\section*{Proton--metal linkage on oxide surfaces}

When a metal ion adsorbs on an oxide, protons leave the surface. Their number follows from the way the adsorption isotherm moves with pH:
\begin{equation}
\left(\frac{\partial \log a_M}{\partial\,\mathrm{pH}}\right)_{\Gamma_M}
=\left(\frac{\partial \Gamma_H}{\partial \Gamma_M}\right)_{\mathrm{pH}}
=-\chi .
\label{link}
\end{equation}
Here $\chi$ is the net number of protons released per additional adsorbed metal ion.

\textbf{Conventions.} $\log$ is the decimal logarithm and $\mathrm{pH}=-\log a_H$. $a_M$ is the activity of the free ion M$^{2+}$, not of all dissolved metal. $\Gamma_M$ is the number of adsorbed metal ions per area. $\Gamma_H$ is the net number of bound protons per area, counted from a surface on which every site is SOH. A proton lost counts as $-1$, and so does a hydroxide gained, because OH$^-$ is water minus a proton. Chemical potentials are per particle, $\mu_i=\mu_i^\circ+k_BT\ln a_i$.

\textbf{Premises.} Adsorption is reversible and at equilibrium. The temperature, the site density and the activities of water and of the background ions are fixed. The diffuse layer consists of background ions.

\subsection*{Problem 1: One potential for both isotherms}

Surface species $s$ has density $\Gamma_s$, occupies $b_s$ sites, and contains $h_s$ net protons and $m_s$ metal ions. The surface has a differentiable free energy per area $f(\Gamma_1,\Gamma_2,\dots)$. It includes the double layer and the exchange of water and background ions with the solution, and it does not depend on $\mu_H$ or $\mu_M$. Find the differential of the minimum of $\omega=f-\mu_H\Gamma_H-\mu_M\Gamma_M$.

\textbf{Solution.} The definitions give
\begin{equation}
\Gamma_H=\sum_s h_s\Gamma_s,\qquad \Gamma_M=\sum_s m_s\Gamma_s,\qquad N=\sum_s b_s\Gamma_s ,
\end{equation}
with $N$ the fixed site density. Minimising $\omega$ with a multiplier $\lambda$ for the sites gives, for every species,
\begin{equation}
\frac{\partial f}{\partial\Gamma_s}=h_s\mu_H+m_s\mu_M+b_s\lambda .
\label{eq}
\end{equation}
Multiply by $d\Gamma_s$ and sum. Since $dN=0$, the multiplier drops out:
\begin{equation}
df=\mu_H\,d\Gamma_H+\mu_M\,d\Gamma_M .
\end{equation}
Subtracting $d(\mu_H\Gamma_H+\mu_M\Gamma_M)$ leaves
\begin{equation}
d\omega=-\Gamma_H\,d\mu_H-\Gamma_M\,d\mu_M .
\label{dw}
\end{equation}
Both adsorbed amounts are therefore slopes of one function, whatever list of species the model contains.

\subsection*{Problem 2: The linkage relation}

Derive (\ref{link}) from (\ref{dw}). Take $\omega$ to be twice continuously differentiable and $(\partial\Gamma_M/\partial\mu_M)_{\mu_H}\neq0$.

\textbf{Solution.} The mixed second derivatives of $\omega$ are equal:
\begin{equation}
\left(\frac{\partial\Gamma_M}{\partial\mu_H}\right)_{\mu_M}
=\left(\frac{\partial\Gamma_H}{\partial\mu_M}\right)_{\mu_H}.
\end{equation}
Along a line of constant $\Gamma_M$ we have $d\Gamma_M=0$, so
\begin{equation}
\left(\frac{\partial\mu_M}{\partial\mu_H}\right)_{\Gamma_M}
=-\frac{(\partial\Gamma_M/\partial\mu_H)_{\mu_M}}{(\partial\Gamma_M/\partial\mu_M)_{\mu_H}}
=-\frac{(\partial\Gamma_H/\partial\mu_M)_{\mu_H}}{(\partial\Gamma_M/\partial\mu_M)_{\mu_H}}
=-\left(\frac{\partial\Gamma_H}{\partial\Gamma_M}\right)_{\mu_H}.
\end{equation}
Now insert $d\mu_M=k_BT\ln10\;d\log a_M$ and $d\mu_H=-k_BT\ln10\;d\,\mathrm{pH}$. The minus sign of the pH scale cancels the one on the right, which gives (\ref{link}).

If adsorption releases protons, $\Gamma_H$ falls as $\Gamma_M$ rises, so $\chi>0$. Raising the pH then lowers the metal activity that sustains a given coverage.

\subsection*{Problem 3: Finite shifts and adsorption edges}

(a) Two isotherms are known, at pH$_1$ and pH$_2$. What does their separation at equal $\Gamma_M$ give? (b) An adsorption edge is a plot of $\log\Gamma_M$ against pH at constant $a_M$. What is its slope?

\textbf{Solution.} (a) Integrating (\ref{link}) at constant $\Gamma_M$ gives the mean of $\chi$ over the pH interval:
\begin{equation}
\bar\chi=\frac{1}{\mathrm{pH}_2-\mathrm{pH}_1}\int_{\mathrm{pH}_1}^{\mathrm{pH}_2}\chi\,d\,\mathrm{pH}
=\frac{\log a_M(\mathrm{pH}_1)-\log a_M(\mathrm{pH}_2)}{\mathrm{pH}_2-\mathrm{pH}_1}.
\label{mean}
\end{equation}

(b) Let $n=(\partial\log\Gamma_M/\partial\log a_M)_{\mathrm{pH}}$ be the logarithmic slope of the isotherm. Then
\begin{equation}
\left(\frac{\partial\log\Gamma_M}{\partial\,\mathrm{pH}}\right)_{a_M}
=-n\left(\frac{\partial\log a_M}{\partial\,\mathrm{pH}}\right)_{\Gamma_M}=n\chi .
\label{edge}
\end{equation}
The edge slope must be divided by $n$ before it counts protons. The separation at equal coverage needs no such correction.

\subsection*{Problem 4: Why the count does not name the complex}

Consider independent sites with $f=\sum_s\Gamma_s[g_s+k_BT\ln(\Gamma_s/N)]$, where the $g_s$ are constants, and no electrostatic term. Relative to SOH, the species have the weights
\begin{center}
\begin{tabular}{ll}
SOH$_2^+$ & $K_1a_H$\\
SO$^-$ & $K_2/a_H$\\
SOM$^+$ & $K_a a_M/a_H$\\
SOMOH & $K_b a_M/a_H^2$
\end{tabular}
\end{center}
which follow from (\ref{eq}) with $b_s=1$. Find $\chi$ by both sides of (\ref{link}).

\textbf{Solution.} Let $\theta=\Gamma_M/N$ and $Z_0=1+K_1a_H+K_2/a_H$. A metal-free site carries on average
\begin{equation}
q=\frac{K_1a_H-K_2/a_H}{Z_0}
\end{equation}
net protons, with $-1<q<1$. A site with metal has lost on average
\begin{equation}
\nu=\frac{K_aa_H+2K_b}{K_aa_H+K_b}
\end{equation}
protons, with $1\le\nu\le2$.

\emph{Proton side.} $\Gamma_H/N=(1-\theta)q-\theta\nu$. At constant pH both $q$ and $\nu$ are fixed, so $\partial\Gamma_H/\partial\Gamma_M=-(q+\nu)$.

\emph{Isotherm side.} The ratio of occupied to free sites gives
\begin{equation}
a_M=\frac{\theta}{1-\theta}\,\frac{Z_0}{K_a/a_H+K_b/a_H^2}.
\end{equation}
Since $d\ln Z_0/d\ln a_H=q$ and the logarithmic derivative of the denominator is $-\nu$, we get $(\partial\ln a_M/\partial\ln a_H)_\theta=q+\nu$. Both sides agree:
\begin{equation}
\chi=q+\nu .
\label{qnu}
\end{equation}
The isotherm has $n=1-\theta$, so by (\ref{edge}) its edge slope is $(1-\theta)\chi$.

With SOM$^+$ alone, $\chi=1+q$; with SOMOH alone, $\chi=2+q$. A value $\chi=3/2$ fits the first with $q=1/2$ and the second with $q=-1/2$. The proton count is the same in both readings, and the complex remains undetermined.

\subsection*{Problem 5: Adding surface charge}

Keep SOM$^+$ as the one metal complex ($K_b=0$) and add the energy $\sigma^2/(2C)$ to $f$, where $\sigma=e(\Gamma_H+2\Gamma_M)$ is the surface charge density and $C$ a constant capacitance per area. Find $\chi$.

\textbf{Solution.} The surface potential is $\psi=\sigma/C$; write $y=e\psi/k_BT$. By (\ref{eq}), a species of charge number $z_s=h_s+2m_s$ gains the factor $e^{-z_sy}$. This replaces $a_H$ by $a_He^{-y}$ and $a_M$ by $a_Me^{-2y}$ in Problem 4. Let $u=\ln a_H-y$, and evaluate $q$ and $Z_0$ at the local activity $e^u$. With $B=e^2N/(Ck_BT)$,
\begin{equation}
y=B[(1-\theta)q+\theta],\qquad
\ln a_M=2y+u+\ln Z_0+\ln\frac{\theta}{(1-\theta)K_a}.
\end{equation}
Put $S=(1-\theta)\,dq/du$. At constant $\theta$, $dy=BS\,du$, hence $d\ln a_H=(1+BS)\,du$ and $d\ln a_M=(1+q+2BS)\,du$. Their ratio is
\begin{equation}
\chi=\frac{(1+q)+2BS}{1+BS}.
\label{cc}
\end{equation}
The derivative $dq/du$ is the variance of the proton number on a metal-free site, so $S>0$. Thus $\chi$ is a weighted mean of $1+q$ and 2, and it tends to 2 as $BS$ grows without bound. Exchanging two protons for one M$^{2+}$ leaves the surface charge unchanged.

\emph{Numerical check.} Take a model oxide at 298 K with assumed values $N=2$ nm$^{-2}$, $C=1$ F/m$^2$, $\log K_1=7$ and $\log K_2=-9$. The state is pH 5.25 and $\theta=0.02$. Solving for $u$ gives a local pH, $-u/\ln10$, of 7.23. Three routes to $\chi$ follow:
\begin{center}
\begin{tabular}{ll}
Route & $\chi$\\
\hline
Shift of $\log a_M$ at constant $\theta$, pH varied by $\pm0.01$ & 1.841\\
Change of $\Gamma_H$ at constant pH, $\theta$ varied by $\pm0.001$ & 1.841\\
Equation (\ref{cc}) & 1.841
\end{tabular}
\end{center}
The constant $K_a$ cancels in all three.

The proton count $\chi$ is plotted against the solution pH for the model oxide at $\theta=0.02$, with $T$, $N$, $K_1$ and $K_2$ as in the check, for two capacitances and for the model without charging energy, where $\chi=1+q$. Without charging energy $\chi$ falls from nearly 2 to nearly 0 as the pH rises, whereas at $C=1$ F/m$^2$ it stays above 3/2 throughout. The complex is SOM$^+$ in every case, so the spread between the curves comes from the surface charge alone.

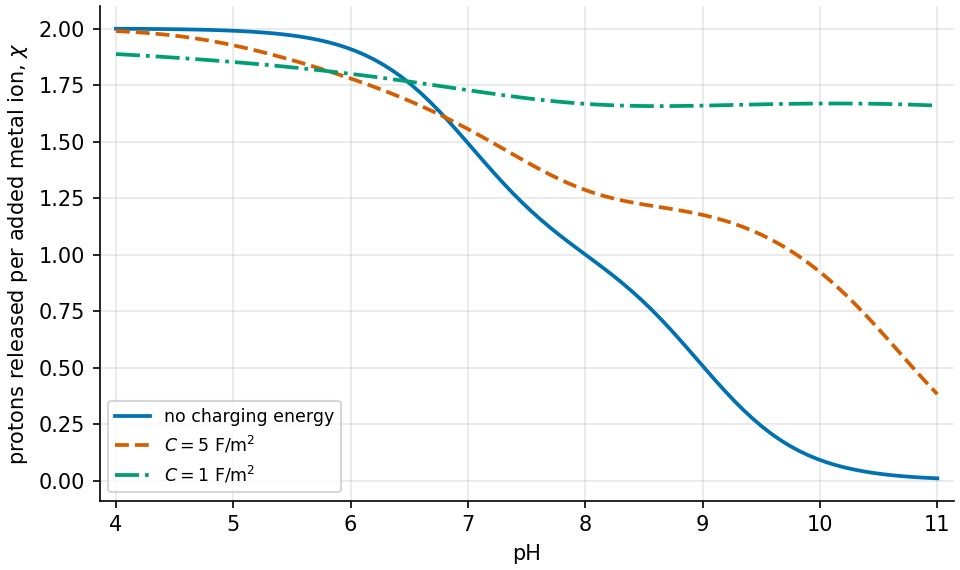

\subsection*{Problem 6: Cu$^{2+}$ on alumina in nitrate solution}

Alumina powder is equilibrated with copper nitrate in a sodium nitrate medium that fixes the background activities. The readings below are made up for this exercise. They give $\log a_{\mathrm{Cu}}$ of the free ion at equal coverage.
\begin{center}
\begin{tabular}{lll}
$\Gamma_{\mathrm{Cu}}$ (nm$^{-2}$) & pH 5.0 & pH 5.5\\
\hline
0.03 & $-4.70$ & $-5.66$\\
0.06 & $-4.30$ & $-5.22$\\
0.12 & $-3.82$ & $-4.70$
\end{tabular}
\end{center}

(a) How many protons leave per adsorbed copper ion? (b) How much base holds the pH while the coverage rises from the first to the last row, with 0.5 m$^2$ of alumina per cm$^3$ of suspension? (c) An alumina film with the same isotherms is rinsed at pH 5.5. The copper activity rises by a factor of 3. Which pH keeps the coverage at the middle row? (d) Does the middle row identify the complex?

\textbf{Solution.} (a) Equation (\ref{mean}) gives, from the first row to the last,
\begin{equation}
\bar\chi=1.92,\quad 1.84,\quad 1.76.
\end{equation}
These are means over the pH interval. No surface species entered.

(b) At constant pH, the protons released per area are $\int\chi\,d\Gamma_{\mathrm{Cu}}$. Take $\bar\chi$ as linear in coverage between the rows. The trapezoidal sum is
\begin{equation}
-\Delta\bar\Gamma_H=0.164\ \mathrm{nm^{-2}},
\end{equation}
or 1.83 protons per copper ion adsorbed on the way. Here $\Delta\bar\Gamma_H$ is the change of $\Gamma_H$ averaged over the pH interval. If the dissolved copper stays as Cu$^{2+}$, these are all the protons to be neutralised. The base needed is 0.136 mmol per litre of suspension, again as a mean over the pH interval.

(c) Take $\chi$ at the middle coverage as uniform over the interval. Constant coverage then requires
\begin{equation}
\Delta\mathrm{pH}=-\frac{\Delta\log a_{\mathrm{Cu}}}{\bar\chi}=-\frac{\log 3}{1.84}=-0.259.
\end{equation}
The rinse must be set to pH 5.24, which lies between the two measured isotherms.

(d) It does not. In the uncharged model of Problem 4, SOCu$^+$ alone reproduces the middle value if the pH mean of $q$ is $0.84$, and SOCuOH alone does so if it is $-0.16$. Both values lie between $-1$ and 1. The two assignments disagree about the metal-free surface and the complex, yet they give the same 1.84 protons per copper ion, which is the number that parts (b) and (c) use.